Time-derivative coupling in a two-state model of H⁺ + Li charge exchange

General statement

Let the nuclei follow a prescribed path R(t) with velocity v = dR/dt. The Hermitian electronic Hamiltonian H(R) has energies E_k and a complete orthonormal set of eigenstates φ_k, the adiabatic states, taken continuous and piecewise differentiable in R. Define the derivative coupling F_jk = ⟨φ_j|∇φ_k⟩, with the gradient taken with respect to R.

Insert ψ = Σ_k c_k(t) φ_k(R(t)) into iħ dψ/dt = Hψ. Since dφ_k/dt = v·∇φ_k, projection on φ_j gives

iħ dc_j/dt = E_j c_j − iħ Σ_k (v·F_jk) c_k.  (1)

The real energy E_j drops out of d|c_j|²/dt = 2 Re[c_j* dc_j/dt], leaving the population flux

d|c_j|²/dt = −2 Σ_k Re[c_j* c_k v·F_jk].  (2)

Differentiating ⟨φ_j|φ_k⟩ = δ_jk gives F_jk* = −F_kj. In the sum of (2) over j, the diagonal terms therefore vanish and the others cancel in pairs: the norm is conserved.

The model

Assume two orthonormal, R-independent basis states: A (electron on lithium) and B (electron on hydrogen). Assume also

H_AA = −H_BB = −(Δ/2) cos 2θ,
H_AB = H_BA = −(Δ/2) sin 2θ,

with a constant gap Δ. At internuclear distance r, the mixing angle is θ = (π/4)(1 − r/L) for r < L and zero beyond. The eigenstates are

φ₁ = A cos θ + B sin θ,  E₁ = −Δ/2,
φ₂ = −A sin θ + B cos θ,  E₂ = Δ/2.

Differentiation gives v·F₂₁ = −v·F₁₂ = dθ/dt and F₁₁ = F₂₂ = 0.

Prescribe a head-on path at constant speed u: r falls from L at t = 0 to zero at T = L/u, then returns to L after a further time T. Thus dθ/dt = g inbound and −g outbound, where g = πu/(4L).

Closed-form solution

With ω = Δ/ħ, equation (1) reads, inbound,

dc₁/dt = (iω/2)c₁ + g c₂,
dc₂/dt = −g c₁ − (iω/2)c₂.

The coefficient matrix M satisfies M² = −Ω²I, where I is the unit matrix and Ω² = g² + ω²/4. Hence exp(Mt) = I cos Ωt + (M/Ω) sin Ωt. For an electron starting on lithium,

c₁ = cos Ωt + (i/2)(ω/Ω) sin Ωt,
c₂ = −(g/Ω) sin Ωt.

Outbound, reverse g in M and propagate for another time T. This gives the final amplitude c₂ = i(gω/Ω²) sin²ΩT. Since φ₂ = B at exit, the charge-exchange probability is

P = (gω/Ω²)² sin⁴ΩT.

Comparison with the general statement

Inbound, differentiating |c₂|² directly gives 2(g²/Ω) sin Ωt cos Ωt. Equation (2) gives −2g Re[c₂* c₁], which is the same function. The norm is cos²Ωt + [(ω²/4 + g²)/Ω²] sin²Ωt = 1.

In the limit Δ → 0, c₁ = cos θ and c₂ = −sin θ, so ψ = A and P = 0. The coupling term then cancels the rotation of the adiabatic basis: the adiabatic populations change while the electron stays on lithium.

Numbers

A proton of kinetic energy K = 100 eV approaching lithium at rest has K = m_p u²/2, so u = 1.38 × 10⁵ m/s, with m_p the proton mass. Assume Δ = 1 eV and L = 0.4 nm. Then T = 2.89 fs, ħg = 0.179 eV and ΩT = 2.33.

| t/T | Population of φ₁ | Population of φ₂ | Flux into φ₂ from (2), fs⁻¹ |
|---|---|---|---|
| 1/4 | 0.966 | 0.034 | 0.084 |
| 1/2 | 0.904 | 0.096 | 0.066 |
| 1 | 0.940 | 0.060 | -0.091 |

The flux reverses at Ωt = π/2 although the inbound coupling is constant, because (2) depends on the relative phase of the amplitudes. After the outbound leg, the model's charge-exchange probability is P = 0.111.

The probability P passes through one broad maximum and dies away for both slow and fast protons, as the plot against K at fixed Δ = 1 eV and L = 0.4 nm shows. At low energy the electron mostly follows φ₁, and P oscillates under the envelope (gω/Ω²)², vanishing whenever ΩT is a multiple of π. The envelope reaches 1 at g = ω/2, or K = 781 eV; well above this energy the passage is too quick for the electron to leave lithium, as in the limit Δ → 0.

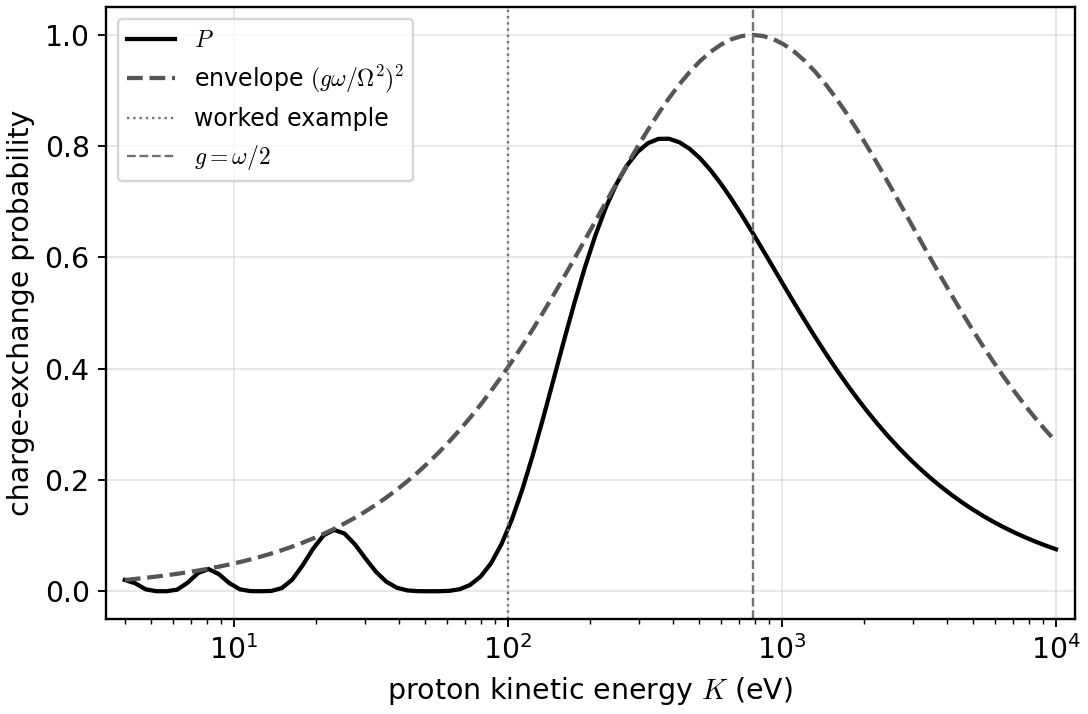

